A crystal growing in its cooling melt gains atoms and loses some again. The full growth law counts both directions. A simpler formula makes the growth speed proportional to the drive: the free energy an atom sheds by joining the crystal. The drive is zero at melting, where crystal and melt are in balance, and grows in step with the cooling below it. Close to melting the two laws agree, but how far down can the simple one be trusted?

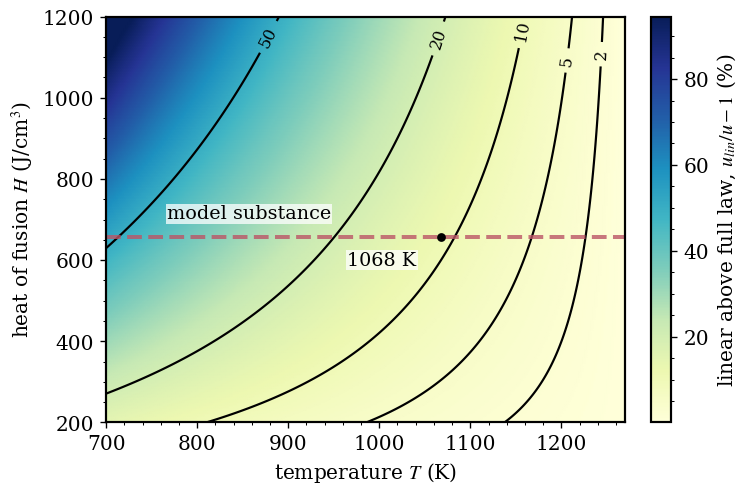

The map compares them for model substances that all melt at 1270 K, the right-hand edge, and differ only in the heat $H$ released on freezing. Each black curve joins points where the simple formula overshoots by the same percentage.

Start at the right end of the dashed line and move left, into the cold. If you can live with a 10% error, the simple formula serves from 1270 K down to about 1080 K. The black dot lies just outside that range. If you need 5%, stop at the curve marked 5: the stricter demand costs you nearly half the range.

The overshoot grows because the simple formula lets growth speed up in step with the drive. In reality, the drive only suppresses the atoms that leave. Once hardly any leave, there is little more to win. As a rule of thumb, while the error is small, it is half the drive divided by the thermal energy $k_BT$ (Boltzmann's constant times temperature). A 10% error therefore means a drive of about one fifth of $k_BT$.

Now follow the 10% curve from top to bottom. At $H = 1200$ J/cm³ it allows about 110 K of cooling below melting; at 200 J/cm³, about 460 K. The drive is proportional to $H$ times the cooling, yet one sixth of the heat buys only about four times the range, because thermal energy shrinks on the way down, from 1160 K to 810 K at the two ends of the curve. That ratio, 1.4, makes up the rest of the factor of six.